# Dislocation spacing in the Frank–van der Merwe soliton lattice

## Problem 1. The energy of a misfitting row

**Lecturer:** Take a row of atoms joined by springs of stiffness $\mu$ and natural length $b$. It lies on a rigid substrate of period $a$, on which an atom at position $x$ has the potential energy $W\sin^2(\pi x/a)$. The temperature is zero, the number of atoms is fixed, and the ends of the row are free. Write $b=a(1+sf)$, where $f\ge 0$ is the magnitude of the misfit and $s=\pm1$ its sign. A row in registry, with one atom at the bottom of each well, is then squeezed for $s=+1$ and stretched for $s=-1$.

*Express the energy through two dimensionless parameters, and find the condition of force balance.*

### Solution

**Student:** I put atom $n$ at $x_n=a(n+s\zeta_n)$, so that $s\zeta_n$ is its displacement from the $n$th well in units of $a$. The extension of a spring is $x_{n+1}-x_n-b=sa(\zeta_{n+1}-\zeta_n-f)$, and the energy is

$$U=\sum_n\left[\frac{\mu a^2}{2}(\zeta_{n+1}-\zeta_n-f)^2+W\sin^2\pi\zeta_n\right].$$

But the sign has dropped out. How can a stretched row and a squeezed row be the same problem?

**Lecturer:** The spring energy is even in the extension, and the substrate potential is even about each well. The sign survives in the positions $x_n$, and we need it when we turn a count of atoms into a distance. Now define

$$l_0=\sqrt{\frac{\mu a^2}{2W}}.$$

We add one premise: $n$ is treated as continuous, and $\zeta_{n+1}-\zeta_n$ is replaced by $\zeta'=d\zeta/dn$. For a row of $L$ atoms,

$$\frac UW=\int_0^L\left[l_0^2(\zeta'-f)^2+\sin^2\pi\zeta\right]dn. \tag{1}$$

The two parameters are $l_0$ and $f$. Everything below concerns this functional in the limit of a long row. Its Euler–Lagrange equation is

$$\zeta''=\frac{\pi}{2l_0^2}\sin 2\pi\zeta, \tag{2}$$

with $\zeta'=f$ at a free end.

**Student:** Now the misfit is missing from the differential equation too. How can it decide anything in the interior?

**Lecturer:** Expand the square in (1). With the net slip $Q=\zeta(L)-\zeta(0)$,

$$\frac UW=l_0^2f^2L-2l_0^2fQ+\int_0^L\left[l_0^2\zeta'^2+\sin^2\pi\zeta\right]dn. \tag{3}$$

The first term is the energy of the registered row, $\zeta=0$. The second lowers the energy by $2l_0^2fW$ for each unit of slip, wherever the slip occurs. Equation (2) supplies a family of profiles, and the second term decides which of them has the lowest energy.

## Problem 2. One dislocation and the threshold

**Lecturer:** A misfit dislocation, or soliton, is a stretch of the row over which $\zeta$ rises by one.

*Find the profile of a single dislocation in an infinite row, and the misfit at which its formation energy changes sign.*

### Solution

**Student:** Multiplying (2) by $2l_0^2\zeta'$ makes both sides total derivatives, so

$$l_0^2\zeta'^2=\sin^2\pi\zeta+\lambda \tag{4}$$

with a constant $\lambda$. Far from a single dislocation $\zeta$ tends to an integer and $\zeta'$ to zero, which requires $\lambda=0$. Then $l_0\zeta'=\sin\pi\zeta$ for $0<\zeta<1$, and separating the variables gives

$$\zeta=\frac2\pi\arctan e^{\pi n/l_0},\qquad \zeta'=\frac{1}{l_0}\operatorname{sech}\frac{\pi n}{l_0}.$$

The slope at the centre is $1/l_0$, so $l_0$ measures the width of the dislocation in atoms.

**Lecturer:** Put that profile into (3), with $Q=1$. The two terms under the integral are equal, and together they give $2l_0\int_0^1\sin\pi\zeta\,d\zeta=4l_0/\pi$. Relative to registry the dislocation has the energy

$$U_1=W\left(\frac{4l_0}{\pi}-2l_0^2f\right)=2Wl_0^2(f_c-f),\qquad f_c=\frac{2}{\pi l_0}. \tag{5}$$

It is negative for $f>f_c$.

**Student:** Then above $f_c$ every further dislocation lowers the energy, and the row should take in an unlimited number.

**Lecturer:** That cannot continue, because (1) is a sum of squares and is bounded below by zero. Equation (5) was derived for a dislocation with registered row on both sides. At a finite density we need the solutions of (4) with other values of $\lambda$.

## Problem 3. A lattice of dislocations

**Lecturer:** We use the complete elliptic integrals of modulus $k$,

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\;d\theta .$$

*Find the solutions in which $\zeta$ keeps rising, and the distance between their dislocations.*

### Solution

**Student:** For $\lambda<0$, equation (4) forbids $\zeta$ to reach an integer, so the slip stays below one. For $\lambda>0$ the slope never vanishes, and I take it positive because the misfit term in (3) favours positive slip. I write $\lambda=1/k^2-1$ with $0<k<1$ and define

$$p(\zeta)=\sqrt{\lambda+\sin^2\pi\zeta}=\frac1k\sqrt{1-k^2\cos^2\pi\zeta},$$

so that $l_0\zeta'=p(\zeta)$. Since $p$ has period one, $\zeta$ rises by one each time $n$ advances by

$$N=l_0\int_0^1\frac{d\zeta}{p(\zeta)}=\frac{2l_0\,k\,K(k)}{\pi}. \tag{6}$$

In the last step I substituted $\theta=\pi\zeta-\pi/2$ and used the symmetry of the integrand about $\theta=0$. The first form shows that $N$ falls steadily as $\lambda$ grows, and that $N\to\infty$ as $\lambda\to0$. So the dislocations are $N$ substrate periods apart.

**Lecturer:** They are $N$ *atoms* apart, because $n$ numbers the atoms of the row. For the distance, return to $x=a(n+s\zeta)$. Over one repeat $n$ grows by $N$ and $\zeta$ by one, so the spacing is

$$D=(N+s)\,a. \tag{7}$$

A row with $s=-1$ places $N$ atoms over $N-1$ substrate periods, and each dislocation holds one extra atom. A row with $s=+1$ places them over $N+1$ periods, and each dislocation lacks one atom. With $n$ continuous, $N$ need not be an integer; it is the mean number of atoms per dislocation.

**Student:** The atoms are not evenly spaced within a repeat, though. The local spacing is $a(1+s\zeta')$, and the slope varies.

**Lecturer:** With $\kappa=\sqrt{1-k^2}$, it varies over the range

$$\frac{\kappa}{l_0k}\le\zeta'\le\frac{1}{l_0k}. \tag{8}$$

The lower value occurs where the atoms sit in the wells, the upper one at the centre of a dislocation, where they sit on the crests. We require the atoms to keep their order, which for $s=-1$ means $l_0k>1$.

## Problem 4. The equilibrium lattice

**Lecturer:** Every value of $k$ balances the forces in the interior of the row.

*Find the value that minimises the energy per atom at a given misfit.*

### Solution

**Student:** By (4), $\sin^2\pi\zeta=l_0^2\zeta'^2-\lambda$. Over one repeat the integral in (3) is therefore

$$G=2l_0^2\int_0^N\zeta'^2\,dn-\lambda N=2l_0J-\lambda N,\qquad J=\int_0^1p\,d\zeta=\frac{2E(k)}{\pi k}. \tag{9}$$

One repeat has $N$ atoms and unit slip, so the energy per atom in units of $W$ is

$$u=l_0^2f^2-\lambda+\frac{2l_0\,(J-l_0f)}{N}. \tag{10}$$

To minimise this I seem to need the derivatives of both elliptic integrals.

**Lecturer:** Use $\lambda$ as the variable and differentiate under the integral sign. Since $\partial p/\partial\lambda=1/(2p)$, you get $dJ/d\lambda=N/(2l_0)$. This contribution cancels the derivative of $-\lambda$ in (10), and what remains is

$$\frac{du}{d\lambda}=-\frac{2l_0}{N^2}\,\frac{dN}{d\lambda}\,(J-l_0f).$$

Because $dN/d\lambda<0$, the derivative has the sign of $J-l_0f$. Now $J$ increases steadily and without bound from the value $2/\pi=l_0f_c$ at $\lambda=0$. For $f\le f_c$ the energy rises with $\lambda$, and its lowest value is that of registry, reached as $N\to\infty$. For $f>f_c$ the derivative changes sign once, from negative to positive, at $J=l_0f$. The equilibrium lattice thus obeys

$$\boxed{\;f=\frac{2E(k)}{\pi l_0k},\qquad N=\frac{2l_0\,k\,K(k)}{\pi},\qquad \frac Da=N+s\;} \tag{11}$$

The first equation, which also reads $f/f_c=E(k)/k$, fixes $k$, and the other two give the spacing. By (10) the energy per atom is then $u=l_0^2f^2-\lambda$, which lies below that of registry by $\lambda W$ in energy units.

**Student:** You have compared evenly spaced lattices with one another. Dislocations gathered in bunches, or some rearrangement at the ends, might do better.

**Lecturer:** Take any profile at all, and complete the square in (1) with the function $p$:

$$\frac UW=\int_0^L(l_0\zeta'-p)^2\,dn+(l_0^2f^2-\lambda)L+2l_0\int_{\zeta(0)}^{\zeta(L)}(p-l_0f)\,d\zeta .$$

This identity holds for every $\lambda\ge0$. For $f>f_c$ choose the $\lambda$ of (11). Then $p-l_0f$ has zero mean over a period, so the last term stays bounded however large $L$ or $Q$ becomes. The first term cannot be negative. Divide by $L$ and let $L\to\infty$: no profile has an energy per atom below $l_0^2f^2-\lambda$, and our lattice attains that bound.

For $f\le f_c$ choose $\lambda=0$. The mean of $p-l_0f$ is then not negative, so for $Q\ge0$ the last term is bounded below. For $Q<0$, equation (3) gives $U/W\ge l_0^2f^2L$ directly. In both cases no profile has a lower energy per atom than registry in the long row.

**Student:** And the free ends? They require $\zeta'=f$, which we never imposed.

**Lecturer:** The condition $J=l_0f$ says that the slope $p/l_0$, averaged over $\zeta$, equals $f$. The slope is continuous, so it passes through $f$ in every repeat. The lattice can end at such points.

## Problem 5. The approach to the threshold

**Lecturer:** Let $\delta=f/f_c-1$ be the relative excess of misfit, and let $y=\pi N/l_0=2kK(k)$.

*Find how the spacing diverges as $\delta\to0$ from above.*

### Solution

**Student:** In that limit $k\to1$ and $\kappa\to0$. With $\Lambda=\ln(4/\kappa)$, the expansions of the elliptic integrals about $k=1$ are

$$K=\Lambda+O(\kappa^2\Lambda),\qquad E=1+\frac{\kappa^2}{2}\left(\Lambda-\frac12\right)+O(\kappa^4\Lambda).$$

I also need $1/k=1+\kappa^2/2+O(\kappa^4)$. Then

$$\delta=\frac Ek-1=\frac{\kappa^2}{2}\left(\Lambda+\frac12\right)+O(\kappa^4\Lambda),\qquad y=2\Lambda+O(\kappa^2\Lambda).$$

Let $\simeq$ mean that the ratio of the two sides tends to one. Since $\kappa^2=16e^{-2\Lambda}\simeq16e^{-y}$, eliminating $\kappa$ gives

$$\delta\simeq4(1+y)\,e^{-y}. \tag{12}$$

**Lecturer:** Take the logarithm: $y=\ln(4/\delta)+\ln(1+y)+o(1)$. As $y$ grows, $\ln(1+y)/y$ tends to zero, so $y\simeq\ln(4/\delta)$. Inserting this in the second term gives

$$N=\frac{l_0}{\pi}\left[\ln\frac4\delta+\ln\ln\frac4\delta+o(1)\right]. \tag{13}$$

The spacing diverges logarithmically. In the limit, each reduction of $\delta$ by a factor of ten adds $(l_0/\pi)\ln10$ atoms to the repeat. The density $1/N$ rises continuously from zero at $f_c$, but with infinite slope, since $1/(N\delta)\to\infty$.

**Student:** The gain per dislocation in (5) is linear in $\delta$. Why does so small a gain pack the dislocations so closely?

**Lecturer:** Look at what opposes it. Equation (9) together with $dJ/d\lambda=N/(2l_0)$ gives $dG/dN=-\lambda$, and $G\to4l_0/\pi$ as $N\to\infty$. Also $\lambda=\kappa^2/k^2\simeq16e^{-y}$. The interaction energy per dislocation, in units of $W$, is therefore

$$V(N)=G-\frac{4l_0}{\pi}=\int_N^\infty\lambda\,d\tilde N\simeq\frac{16\,l_0}{\pi}\,e^{-\pi N/l_0}.$$

It is a repulsion that decays exponentially with the spacing. In these terms (10) becomes $u=l_0^2f^2+(V-4l_0\delta/\pi)/N$. Its minimum requires $V-N\,dV/dN=4l_0\delta/\pi$, which returns (12). A gain linear in $\delta$ is balanced by an exponential in $N$, and solving that balance for $N$ produces the logarithm.

## Problem 6. How much misfit is relieved

**Lecturer:** Call $r$ the fraction of the misfit that the dislocations take up, so that the mean extension of a spring is $1-r$ times its value in registry.

*Find $r$ for the equilibrium lattice.*

### Solution

**Student:** I would expect $r=1$. A spring has its natural length when $\zeta'=f$, and that puts one dislocation in every $1/f$ atoms.

**Lecturer:** That would minimise the spring energy by itself. The mean slope is $1/N$, so the mean extension is $sa(1/N-f)$ and $r=1/(Nf)$. Multiply the first two equations of (11), and $l_0$ and the explicit factor $k$ cancel:

$$\frac1r=Nf=\frac{4K(k)E(k)}{\pi^2}=\int_0^1p\,d\zeta\int_0^1\frac{d\zeta}{p}. \tag{14}$$

By the Cauchy–Schwarz inequality the product of these two integrals exceeds one, since $p$ is not constant. Hence $N>1/f$ and $r<1$. At the threshold $K$ diverges while $E\to1$, so $r\to0$.

**Student:** So my spacing should return if I flatten the substrate. Letting $W\to0$ at fixed $f$ sends $f_c\to0$ and $k\to0$. Both $K$ and $E$ tend to $\pi/2$, and (14) gives $N\to1/f$.

## Problem 7. The spring of a gold (111) layer

**Lecturer:** We now model the top atomic layer of a (111)-oriented gold contact. The layer consists of close-packed rows along $[1\bar10]$, and $a$ is the nearest-neighbour distance of the fcc lattice beneath. The atoms move along the rows, and the displacement varies along that direction but not across it, so the dislocations form parallel lines.

Assume that the layer has the bulk elastic constants and the bulk volume per atom, $a^3/\sqrt2$. Its thickness adjusts freely, and the remaining strain components are held fixed. The compiled room-temperature values for gold listed by Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa; we use them as the constants of our static model. For the period take the assumed value $a$ = 0.29 nm.

*Find $\mu$.*

### Solution

**Student:** I apply a strain $\varepsilon_\parallel$ along $(1,-1,0)/\sqrt2$ and a strain $\varepsilon_\perp$ along $(1,1,1)/\sqrt3$. In the cube axes the tensor components are

$$\varepsilon_{11}=\varepsilon_{22}=\frac{\varepsilon_\parallel}{2}+\frac{\varepsilon_\perp}{3},\qquad \varepsilon_{12}=-\frac{\varepsilon_\parallel}{2}+\frac{\varepsilon_\perp}{3},\qquad \varepsilon_{33}=\varepsilon_{13}=\varepsilon_{23}=\frac{\varepsilon_\perp}{3}.$$

The elastic energy density of a cubic crystal is

$$w=\frac{C_{11}}{2}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

Substitution gives $w=\tfrac12A\varepsilon_\parallel^2+B\varepsilon_\parallel\varepsilon_\perp+\tfrac12H\varepsilon_\perp^2$, with

$$A=\frac{C_{11}+C_{12}+2C_{44}}{2},\quad B=\frac{C_{11}+2C_{12}-2C_{44}}{3},\quad H=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

The thickness relaxes to $\varepsilon_\perp=-B\varepsilon_\parallel/H$. That leaves $w=\tfrac12M\varepsilon_\parallel^2$, where $M=A-B^2/H$ = 128 GPa.

**Lecturer:** Identify $\varepsilon_\parallel$ with the extension of a spring divided by $a$. Equating the energies per atom, $\tfrac12\mu a^2\varepsilon_\parallel^2=\tfrac12M\varepsilon_\parallel^2\,a^3/\sqrt2$, gives $\mu=Ma/\sqrt2$ = 26.3 N/m.

**Student:** But a layer can misfit across the rows as well as along them, and I left that strain out.

**Lecturer:** A strain component that is held fixed adds to $w$ a constant and terms linear in $\varepsilon_\parallel$ and $\varepsilon_\perp$. Completing the square shifts the position of the minimum and leaves $M$ unchanged. We therefore define $b$ as the spacing at which the stress along the rows vanishes, with the transverse spacing held at the substrate value.

## Problem 8. The dislocation lattice of the gold layer

**Lecturer:** Give the layer a compressive misfit, in the sense that its natural spacing is shorter than the period of the substrate. Assume a magnitude $f$ = 0.06 and a corrugation $W$ = 40 meV. The layer is a long strip with free ends on a wider terrace.

*Decide whether its state of lowest energy contains dislocations, find their spacing, and follow that spacing as the misfit is lowered towards the threshold.*

### Solution

**Student:** With $b<a$ the registered layer is stretched. What is compressed here?

**Lecturer:** The relaxed layer is compressed relative to the substrate: it has more atoms per unit length. In our convention this is $s=-1$.

**Student:** Then $l_0$ = 13.1, and (5) gives $f_c$ = 0.0485. The assumed misfit is 1.24 times the threshold, so the state of lowest energy contains dislocations. A first dislocation costs $4l_0W/\pi$ = 0.669 eV per row and gains $2l_0^2fW$ = 0.827 eV, for a net energy of −0.159 eV.

Solving $E(k)/k=f/f_c$ gives $k$ = 0.9230, with $K$ = 2.395 and $E$ = 1.142. By (11) a repeat contains $N$ = 18.5 atoms. They cover $N-1$ = 17.5 substrate periods, so the dislocation spacing is $D$ = 5.07 nm.

**Lecturer:** Complete relief would put one dislocation in every 16.7 atoms; by (14) the lattice relieves the fraction $r$ = 0.902. The energy per atom falls from 24.8 meV in registry by $\lambda W$ = 6.95 meV.

By (8), the local contraction relative to the substrate runs from 3.18 % in the wells to 8.25 % at the dislocation centres, so the atoms keep their order. The assumed misfit lies between these two values. The springs thus remain stretched in the wells and are squeezed below their natural length at the centres. With the opposite sign of misfit, $k$ and $N$ would be the same and the spacing would be 5.65 nm.

**Student:** To follow the divergence I keep $l_0$ fixed and lower $\delta$. For each value I solve (11), and separately (12) taken as an equation for $y$.

| $\delta$ | $N$ from (11) | $N$ from (12) | $D$ from (11), in nm |
|---|---|---|---|
| 0.1 | 23.04 | 23.28 | 6.39 |
| 0.01 | 34.28 | 34.31 | 9.65 |
| 0.001 | 44.95 | 44.95 | 12.7 |
| 0.0001 | 55.38 | 55.38 | 15.8 |

Over three decades of $\delta$ the repeat grows by a factor of 2.40. The last decade adds 10.4 atoms, compared with the limiting value $(l_0/\pi)\ln10$ = 9.62 that follows from (13).

The repeat grows almost linearly in $\ln(1/\delta)$ near the threshold, while at larger misfit it approaches the value $1/f$ of complete relief from above. The plot shows $N$ against $\delta$ at fixed $l_0$ = 13.1: the curves from (11) and (12) practically coincide below $\delta$ = 0.01, and their widening gap from $1/f$ reflects the fall of the relieved fraction $r=1/(Nf)$. The vertical line marks the assumed misfit, $\delta$ = 0.24.

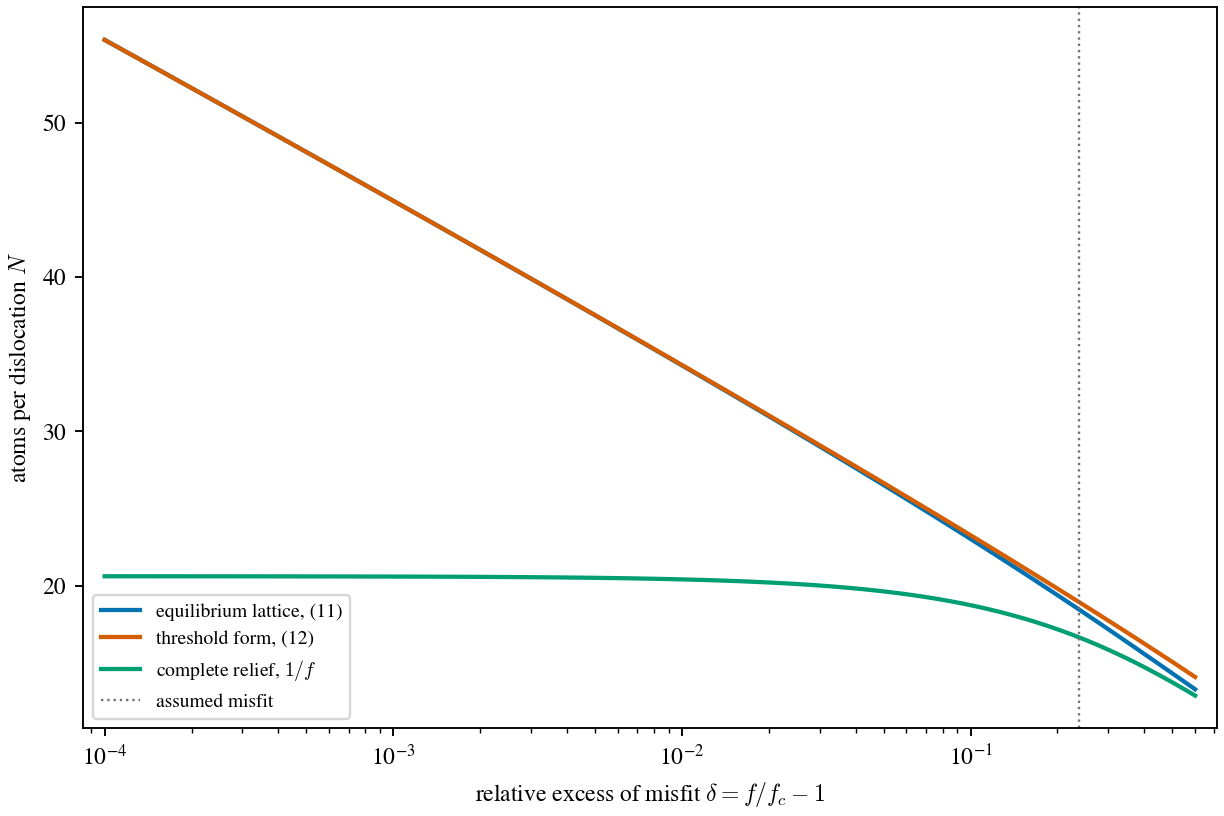

But we assumed $W$. Could another value remove the dislocations altogether?

**Lecturer:** Yes. Setting $f=f_c$ in (5) and using the definition of $l_0$ gives the critical corrugation

$$W_c=\frac{\pi^2}{8}\,\mu a^2f^2,$$

which is 61.2 meV at the assumed misfit. For $W\ge W_c$ registry has the lowest energy per atom. For $W<W_c$ we have $\delta=\sqrt{W_c/W}-1$, so the spacing also diverges logarithmically as $W$ rises to $W_c$.

The spacing of 5.07 nm therefore belongs to the model. It rests on the assumed $a$, $f$ and $W$, on bulk elastic constants for the layer, and on the premises of (11): a long continuum row with harmonic springs, a fixed number of atoms and free ends, on a rigid sinusoidal substrate at zero temperature.